Dear colleague,

The vibrational heat capacity of a diatomic gas, in units of the gas constant, is fixed by a single ratio, u = θ/T, where θ is the vibrational temperature and T the gas temperature. I derive this result twice below. The first route sums Boltzmann factors over the levels of one molecule. The second counts the ways in which many molecules can share a fixed number of quanta. The assumptions of each route come last.

CONVENTIONS AND RESULT

Each molecule has one vibrational mode, treated as a harmonic oscillator with energy quantum ε. Its levels are

E_v = ε(v + 1/2), v = 0, 1, 2, ...

and each level is a single state. Energy is measured from the bottom of the potential well, so the lowest level lies at ε/2. The vibrational temperature is θ = ε/k, with k the Boltzmann constant, and R = N_A k is the molar gas constant. Capital U and C are the molar vibrational energy and the molar vibrational heat capacity. The quantum ε is taken to be independent of temperature and volume.

The vibrational energy is taken to add to the translational, rotational and electronic energies without cross terms. The partition function of a molecule then contains a separate vibrational factor q. The factor 1/N! for identical molecules of a dilute gas is assigned to translation, so the vibrations are counted as those of labelled molecules.

The results to be derived are:

q = 1/(2 sinh(u/2)) = (1/u)(1 − u²/24 + ...)
U = Rθ [1/2 + 1/(e^u − 1)]
C/R = u² e^u/(e^u − 1)² = 1 − u²/12 + u⁴/240 − ...
P_v = (1 − e^(−u)) e^(−vu)

Here P_v is the fraction of molecules in level v.

As an example I use a model diatomic process gas at 300 K with an assumed vibrational temperature θ = 800 K. This θ corresponds to a wavenumber kθ/(hc) = 556 cm⁻¹, and it gives u = 2.67. All numbers below belong to this model.

FIRST DERIVATION: SUM OVER THE LEVELS OF ONE MOLECULE

Step 1, the partition function. A molecule in equilibrium with a heat bath at temperature T occupies level v with a probability proportional to exp(−E_v/kT) = e^(−u(v + 1/2)). The sum of these weights is

q = Σ e^(−u(v + 1/2)) = e^(−u/2) (1 + e^(−u) + e^(−2u) + ...).

The bracket is a geometric series with ratio e^(−u). The ratio is less than 1 because u > 0, so the series converges to 1/(1 − e^(−u)). Hence

q = e^(−u/2)/(1 − e^(−u)) = 1/(e^(u/2) − e^(−u/2)) = 1/(2 sinh(u/2)).

For the model gas q = 0.283. This is less than 1 because the zero-point energy puts the factor e^(−u/2) in front of every term. If energy is measured from the level v = 0 instead, that factor drops out and the partition function becomes 1/(1 − e^(−u)) = 1.07. The change of zero lowers U by Rθ/2 and leaves C and P_v as they were.

Step 2, the populations. Dividing each weight by the sum gives

P_v = e^(−u(v + 1/2))/q = (1 − e^(−u)) e^(−vu).

For the model gas the four lowest levels hold these fractions:

v = 0: 0.931
v = 1: 0.0647
v = 2: 0.00449
v = 3: 3.12 × 10⁻⁴

The fraction in all levels from v = K upward is again a geometric series, and its sum is e^(−Ku). With K = 1 this is the excited fraction, 0.0695. With K = 10 it is 2.62 × 10⁻¹².

Step 3, the energy. For u above any fixed positive value, the series for q and its term-by-term derivatives converge uniformly, so q may be differentiated term by term:

−d(ln q)/du = (1/q) Σ (v + 1/2) e^(−u(v + 1/2)) = ⟨v + 1/2⟩.

The angle brackets denote the average over P_v. The mean energy of a molecule is ε⟨v + 1/2⟩, so the molar energy is

U = −Rθ d(ln q)/du.

From step 1, ln q = −u/2 − ln(1 − e^(−u)). Its derivative is −1/2 − e^(−u)/(1 − e^(−u)) = −1/2 − 1/(e^u − 1). Therefore

U = Rθ [1/2 + 1/(e^u − 1)].

The first term is the zero-point energy, 3.33 kJ/mol for the model gas. The second is the thermal part, 0.497 kJ/mol. Together they give U = 3.82 kJ/mol.

Step 4, the heat capacity. Since u = θ/T, du/dT = −θ/T² = −u²/θ. The chain rule gives

C = dU/dT = −(u²/θ) dU/du.

The derivative of 1/(e^u − 1) with respect to u is −e^u/(e^u − 1)², so

C/R = u² e^u/(e^u − 1)².

Dividing numerator and denominator by e^u turns this into

C/R = u²/(e^(u/2) − e^(−u/2))² = [(u/2)/sinh(u/2)]².

Because sinh x > x for x > 0, C is smaller than R at every finite temperature. The model gas has C = 4.74 J/(mol K), or C/R = 0.571.

The same quantity measures the spread of the level populations. A second differentiation of ln q gives d²(ln q)/du² = ⟨v²⟩ − ⟨v⟩², the variance of v. Inserting U = −Rθ d(ln q)/du into the chain rule gives C/R = u² d²(ln q)/du². Hence C/R is u² times the variance of v.

Step 5, the expansions for small u. The Taylor series of the hyperbolic sine gives

2 sinh(u/2) = u (1 + u²/24 + ...),

and its reciprocal is q = (1/u)(1 − u²/24 + ...). For the heat capacity, use the identity (2 sinh(u/2))² = 2 cosh u − 2, which expands as

2 cosh u − 2 = u² (1 + u²/12 + u⁴/360 + ...).

Then C/R is the reciprocal of the bracket:

C/R = 1 − u²/12 + (1/144 − 1/360) u⁴ − ... = 1 − u²/12 + u⁴/240 − ...

The functions uq and C/R are singular where sinh(u/2) vanishes, apart from the removable point u = 0. The nearest such points in the complex plane are u = ±2πi, so both expansions converge for u < 2π. The model gas meets this condition. Stopping after the u² term gives C/R = 0.407, which is too low. Stopping after the u⁴ term gives 0.618, which is too high.

The full C/R is compared here with its expansions cut off after the u² and u⁴ terms, all as functions of u, with the model gas marked at u = 2.67. The three curves merge at small u. As u grows, the u² form drops below the full result first, and the u⁴ form stays close for longer before it runs too high.

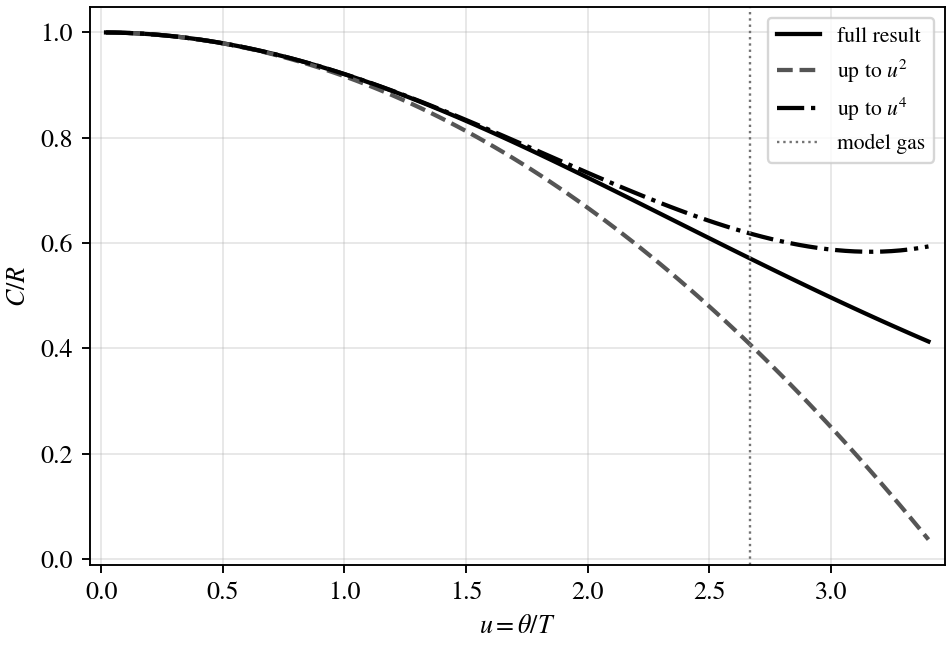

SECOND DERIVATION: SHARING QUANTA AMONG MANY MOLECULES

This route uses no heat bath and no Boltzmann factor. Take N labelled molecules whose vibrations exchange quanta with each other and with nothing else. The total vibrational energy is fixed at

E = Nε/2 + Mε,

where M is the total number of quanta.

Step 1, the count. A microstate is a list v₁, v₂, ..., v_N of non-negative integers with sum M. Draw M dots in a row and insert N − 1 bars that separate the share of one molecule from the next. Each arrangement of dots and bars is one microstate, and each microstate is one arrangement. The number of microstates is therefore

W(N, M) = (M + N − 1)!/[M! (N − 1)!].

Step 2, the entropy. All microstates are taken as equally probable, and S = k ln W. Let N and M grow without bound while n = M/N, the mean number of quanta per molecule, stays fixed and positive. Write

W = [N/(N + M)] (N + M)!/(N! M!).

The first factor equals 1/(1 + n). Its logarithm does not grow with N, so it drops out of (ln W)/N in the limit. For the factorials use Stirling's formula, ln x! = x ln x − x plus terms of order ln x. The linear terms cancel, as do the terms in ln N, and the result is

S/(Nk) → s(n) = (1 + n) ln(1 + n) − n ln n.

Step 3, the temperature. Thermodynamics defines 1/T = ∂S/∂E at fixed N and fixed ε. Adding one quantum raises E by ε and n by 1/N, so

1/T = (k/ε) ds/dn = (k/ε) ln[(1 + n)/n].

The logarithm can also be read directly from the count. One more quantum multiplies W by (M + N)/(M + 1), which tends to (1 + n)/n. Since ε/k = θ, the temperature condition is

ln[(1 + n)/n] = u, which gives n = 1/(e^u − 1).

For the model gas n = 0.0747.

Step 4, energy and heat capacity. For one mole, E becomes

U = Rθ(1/2 + n) = Rθ [1/2 + 1/(e^u − 1)].

The heat capacity follows from the curvature of the entropy. Since u = ds/dn,

du/dn = d²s/dn² = 1/(1 + n) − 1/n = −1/[n(1 + n)],

and so dn/du = −n(1 + n). With du/dT = −u²/θ,

C = Rθ (dn/du)(du/dT) = R u² n(1 + n).

Inserting n = 1/(e^u − 1) and 1 + n = e^u/(e^u − 1) gives

C/R = u² e^u/(e^u − 1)².

Integrating C over temperature returns the difference in U. Heating the model gas from 300 K to 400 K therefore puts 544 J/mol into vibration.

Step 5, the populations. Pick one molecule and ask how often it holds v quanta. The other N − 1 molecules then share M − v quanta, and equal probability of microstates gives

P_v = W(N − 1, M − v)/W(N, M).

Written out, this is

P_v = (N − 1) M(M − 1)...(M − v + 1) / [(M + N − 1)(M + N − 2)...(M + N − v − 1)].

The numerator has v factors after N − 1, and the denominator has v + 1 factors. For v = 0 the product over M is 1. At fixed v, the limit of large N and M is

P_v → n^v/(1 + n)^(v + 1).

The temperature condition gives n/(1 + n) = e^(−u) and 1/(1 + n) = 1 − e^(−u). Hence

P_v = (1 − e^(−u)) e^(−vu).

A small case shows what the limit does. Ten molecules sharing three quanta have 220 microstates, and a chosen molecule is in its lowest level in 165 of them. That gives P₀ = 3/4, whereas the limiting formula with n = 3/10 gives 10/13.

Step 6, the partition function. In this route q is defined through the vibrational free energy, F = E − TS = −NkT ln q. Dividing by −NkT gives

ln q = s(n) − u(1/2 + n).

The temperature condition means ln n = ln(1 + n) − u. Substituting this into s(n) gives s(n) = ln(1 + n) + nu. The terms in nu cancel, leaving

ln q = ln(1 + n) − u/2,
q = e^(−u/2)/(1 − e^(−u)) = 1/(2 sinh(u/2)).

This q also normalises the populations. Step 5 can be written as P_v = e^(−u(v + 1/2))/q, and since the P_v add up to 1, q equals the sum of the factors e^(−u(v + 1/2)). The Boltzmann weights, which were the starting point of the first route, come out here as a result.

The molar vibrational entropy is R s(n), which is 2.25 J/(mol K) for the model gas.

Step 7, the expansions. Set m = n + 1/2. The relation dn/du = −n(1 + n) becomes

dm/du = 1/4 − m².

From the formula for n, m = (1/2)(e^u + 1)/(e^u − 1). This is an odd function of u, and um → 1 as u → 0. Its expansion therefore has the form m = 1/u + au + bu³ + ... Insert it on both sides:

left: −1/u² + a + 3bu² + ...
right: −1/u² + 1/4 − 2a − (a² + 2b)u² + ...

The constant terms give a = 1/12. The u² terms give 5b = −a², so b = −1/720. The heat capacity is C/R = −u² dm/du, and therefore

C/R = 1 − au² − 3bu⁴ − ... = 1 − u²/12 + u⁴/240 − ...

For q, differentiate ln q = s(n) − u(1/2 + n). The terms in dn/du cancel because ds/dn = u, leaving d(ln q)/du = −m. Integration gives ln q = −ln u − u²/24 + ... plus a constant. The constant is zero because uq = u(1 + n)e^(−u/2) → 1 as u → 0. Hence q = (1/u)(1 − u²/24 + ...).

WHAT EACH ROUTE ASSUMES

Both routes assume:
– equally spaced, non-degenerate levels without an upper end;
– vibrational energy that adds to the other energies of the molecule without cross terms;
– a quantum ε that does not depend on temperature or volume;
– thermal equilibrium of the vibrations.

The first route assumes in addition:
– a heat bath at a given temperature T;
– Boltzmann weights for the levels of a molecule in contact with that bath.

It needs no large number of molecules, since the sum refers to one. Equal spacing enters when the sum over levels is recognised as a geometric series.

The second route assumes in addition:
– a fixed total vibrational energy, shared among the molecules by an exchange of quanta too weak to shift the levels;
– equal probability of all microstates with that energy;
– the limit of large N and M at fixed n, used for the entropy and for the populations;
– the thermodynamic definitions 1/T = ∂S/∂E and F = E − TS.

It needs no bath and no Boltzmann weights. Equal spacing enters at the first step, where the total energy fixes the number of quanta to be shared.

Yours,
Jonas